**Flory jamming of a two-site precursor on a hydroxyl row**

**Statement**

A bis(dialkylamino)silane, H₂Si(NR₂)₂, anchors on a row of silica hydroxyls through both amido groups:

2 ≡Si–OH + H₂Si(NR₂)₂ → (≡Si–O)₂SiH₂ + 2 HNR₂

Let each pair of adjacent intact hydroxyls react at rate k, and let τ = kt. On an infinitely long, initially full row the consumed fraction θ and the intact fraction h are

θ = 1 − exp[−2(1 − exp(−τ))],  h = 1 − θ.

At saturation h = exp(−2) = 0.135: this fraction of the hydroxyls is stranded without an intact neighbour.

For a row of N hydroxyls with two open ends, put u = 1 − exp(−τ). The mean intact fraction is

h_N = (1/N) Σ (N − j)(−2u)^j / j!,  j = 0 … N − 1,

and for large N it becomes h_N ≈ (1 + 2u/N) exp(−2u).

**Premises and conventions**

- Both hydroxyls of a pair are consumed in one irreversible event. Singly anchored silanes, migration and later reactions of stranded hydroxyls are excluded.
- The rate k belongs to a pair and includes both orientations of the molecule. It does not depend on the state of the surrounding sites.
- Temperature and precursor partial pressure p are constant, and k = κp.
- Fractions refer to the initial number of hydroxyls and are averages over the random order of events.

**Dimensional analysis**

The inputs are κ (Pa⁻¹ s⁻¹), p (Pa), t (s) and the pure number N. They form two dimensionless groups, τ = κpt and N. Hence h_N depends on the exposure pt, and doubling p halves the time needed to reach any given θ. The saturation value contains neither κ nor p.

**Regimes at a glance**

| Regime | Result |
|---|---|
| τ → 0, infinite row | θ = 2τ − 3τ² + O(τ³) |
| τ → ∞, infinite row | h = exp(−2) [1 + 2 exp(−τ) + O(exp(−2τ))] |
| τ → 0, N ≥ 2 | θ_N = 2(1 − 1/N)τ − (3 − 5/N)τ² + O(τ³) |
| N → ∞, saturation | h_N ≈ (1 + 2/N) exp(−2) |
| N = 1 | h_N = 1 |
| N = 2 | h_N = exp(−τ) |
| N = 3 | h_N = 1/3 + (2/3) exp(−2τ) |

Here θ_N = 1 − h_N. Since κ, p and t enter through their product, the small and large regimes of each, with the other two fixed, are those of τ.

**Proof of the row formula**

Call n consecutive positions an intact window if all their hydroxyls are intact, and let E_n be the mean number of such windows. An event destroys a window in two ways:

1. It consumes one of the n − 1 pairs inside the window.
2. It consumes an end site together with the intact neighbour just outside. The window and that neighbour form an intact window of n + 1 sites. Each such longer window is counted twice, once for an extension to the left and once for an extension to the right.

Therefore

dE_n/dτ = −(n − 1)E_n − 2E_(n+1),  E_n(0) = N − n + 1,  E_(N+1) = 0.

Substitute E_n = exp[−(n − 1)τ] F_n. The first term on the right cancels, leaving dF_n/dτ = −2 exp(−τ) F_(n+1). Because du/dτ = exp(−τ),

dF_n/du = −2F_(n+1).

The j-th derivative of F₁ at u = 0 is thus (−2)^j (N − j) for j < N, and F_N is constant. So F₁ is a polynomial of degree N − 1, equal to its Taylor sum. Since E₁ = F₁ is the mean number of intact hydroxyls, dividing by N gives h_N.

**Proof of the long-row limit**

Write x = 2u and extend the sum to infinity:

Σ (N − j)(−x)^j / j! = N exp(−x) + x exp(−x).

The added terms start at j = N + 1, because the term j = N vanishes. With (j − N)/j! ≤ 1/(j − 1)!, their total magnitude is at most x^(N+1) exp(x)/N!. Division by N gives h_N = (1 + 2u/N) exp(−2u) up to this bound divided by N. As N → ∞ the bound and the end term vanish, which proves the infinite-row law.

The number of intact pairs is E₂ = exp(−τ) F₂. Since F₂ stays bounded for finite N, E₂ → 0 as τ → ∞. The remaining hydroxyls are therefore isolated.

**Proof of the limits in τ**

*Small τ.* Insert u = τ − τ²/2 + O(τ³) into θ = 2u − 2u² + O(u³). The quadratic terms are −τ² and −2τ², which add to −3τ². For finite N the same terms carry the weights 1 − 1/N and 1 − 2/N, and their sum is −(3 − 5/N)τ².

*Large τ.* Write h = exp(−2) exp[2 exp(−τ)] and expand the second factor. The approach to saturation is exponential with rate k.

*Short rows.* For N = 2 the sum gives 1 − u = exp(−τ). For N = 3 it gives 1 − 4u/3 + 2u²/3. On inserting u = 1 − exp(−τ), the terms in exp(−τ) cancel, so this row saturates at rate 2k. The cause is that either of its two pairs ends the reaction.

**Crossovers**

The initial line θ = 2τ meets the plateau 1 − exp(−2) at

τ× = [1 − exp(−2)]/2 = 0.432.

A tolerance η on the first relative correction marks the borders of the limiting regimes:

- Early border: 3τ/2 = η, so τ = 2η/3.
- Late border: 2 exp(−τ) = η, so τ = ln(2/η).
- Long-row border at saturation: 2/N = η, so N = 2/η.

The early border refers to θ, the other two to h. The ratio of late to early border time is 3 ln(2/η)/(2η), independent of κ and p. Tightening η lowers the early border in proportion to η and raises the late one logarithmically.

The consumed fraction bends away from the initial line before τ× and is only 0.504 there, well below the plateau of 0.865, which it then approaches gradually. Plotted against τ are the full θ of the infinite, initially full row and its two limits, the line 2τ up to τ× and the plateau beyond.

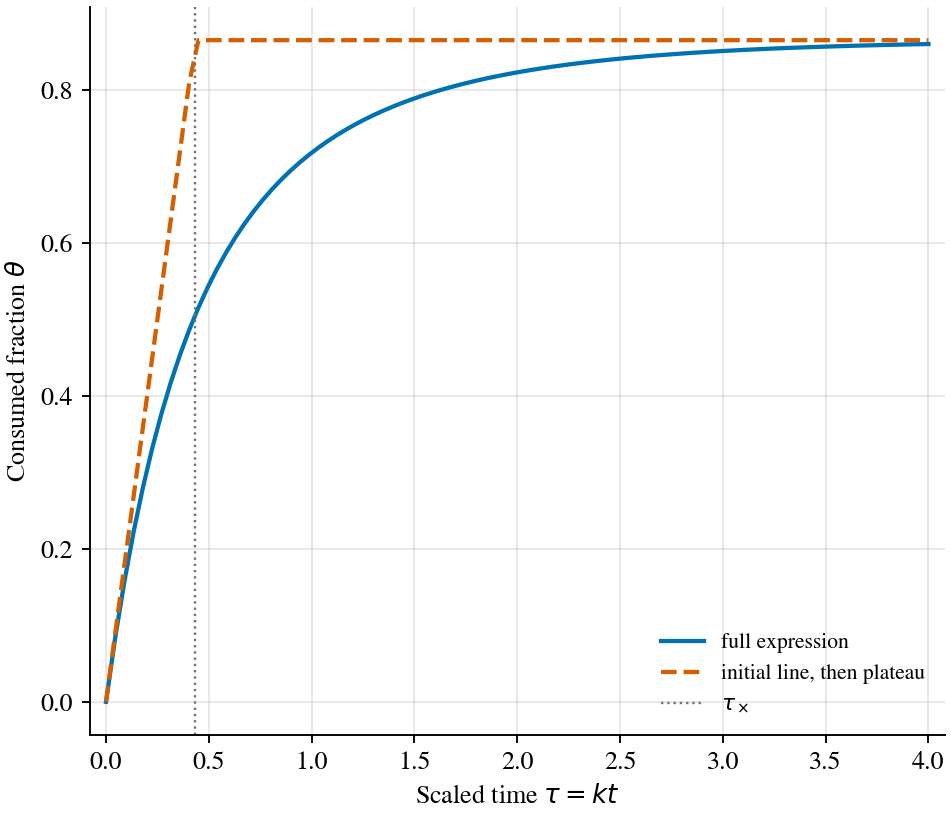

**Numbers for the silane on silica**

Take a model row with an assumed κ = 0.05 Pa⁻¹ s⁻¹ and an assumed length of N = 40 hydroxyls. The precursor pressure is 10 Pa, the pulse lasts 3 s, and η = 0.1. Then k = 0.500 s⁻¹ and τ = 1.50.

| Quantity | Value |
|---|---|
| Consumed fraction after the pulse, infinite row | 0.789 |
| Intact fraction after the pulse, infinite row | 0.211 |
| Intact fraction after the pulse, model row | 0.220 |
| Stranded fraction at saturation, infinite row | 0.135 |
| Stranded fraction at saturation, model row | 0.142 |
| Time at which initial line and plateau meet | 0.865 s |
| Early border at the stated pressure | 0.133 s |
| Late border at the stated pressure | 5.99 s |
| Early border at the stated pulse length | 0.444 Pa |
| Late border at the stated pulse length | 20.0 Pa |
| Long-row border | N = 20 |

The pulse ends between the early and late borders, so neither limiting form meets the tolerance and the full expression is used. The model row is longer than the long-row border. Its long-row formula has an error per hydroxyl of at most 5.0 × 10⁻³⁷ at saturation.

Each anchored silane consumes two hydroxyls and releases two amine molecules. At saturation the infinite row therefore carries 0.432 SiH₂ groups and has released 0.865 amine molecules per initial hydroxyl. These values follow from the pair model; the times and pressures also rest on the assumed κ.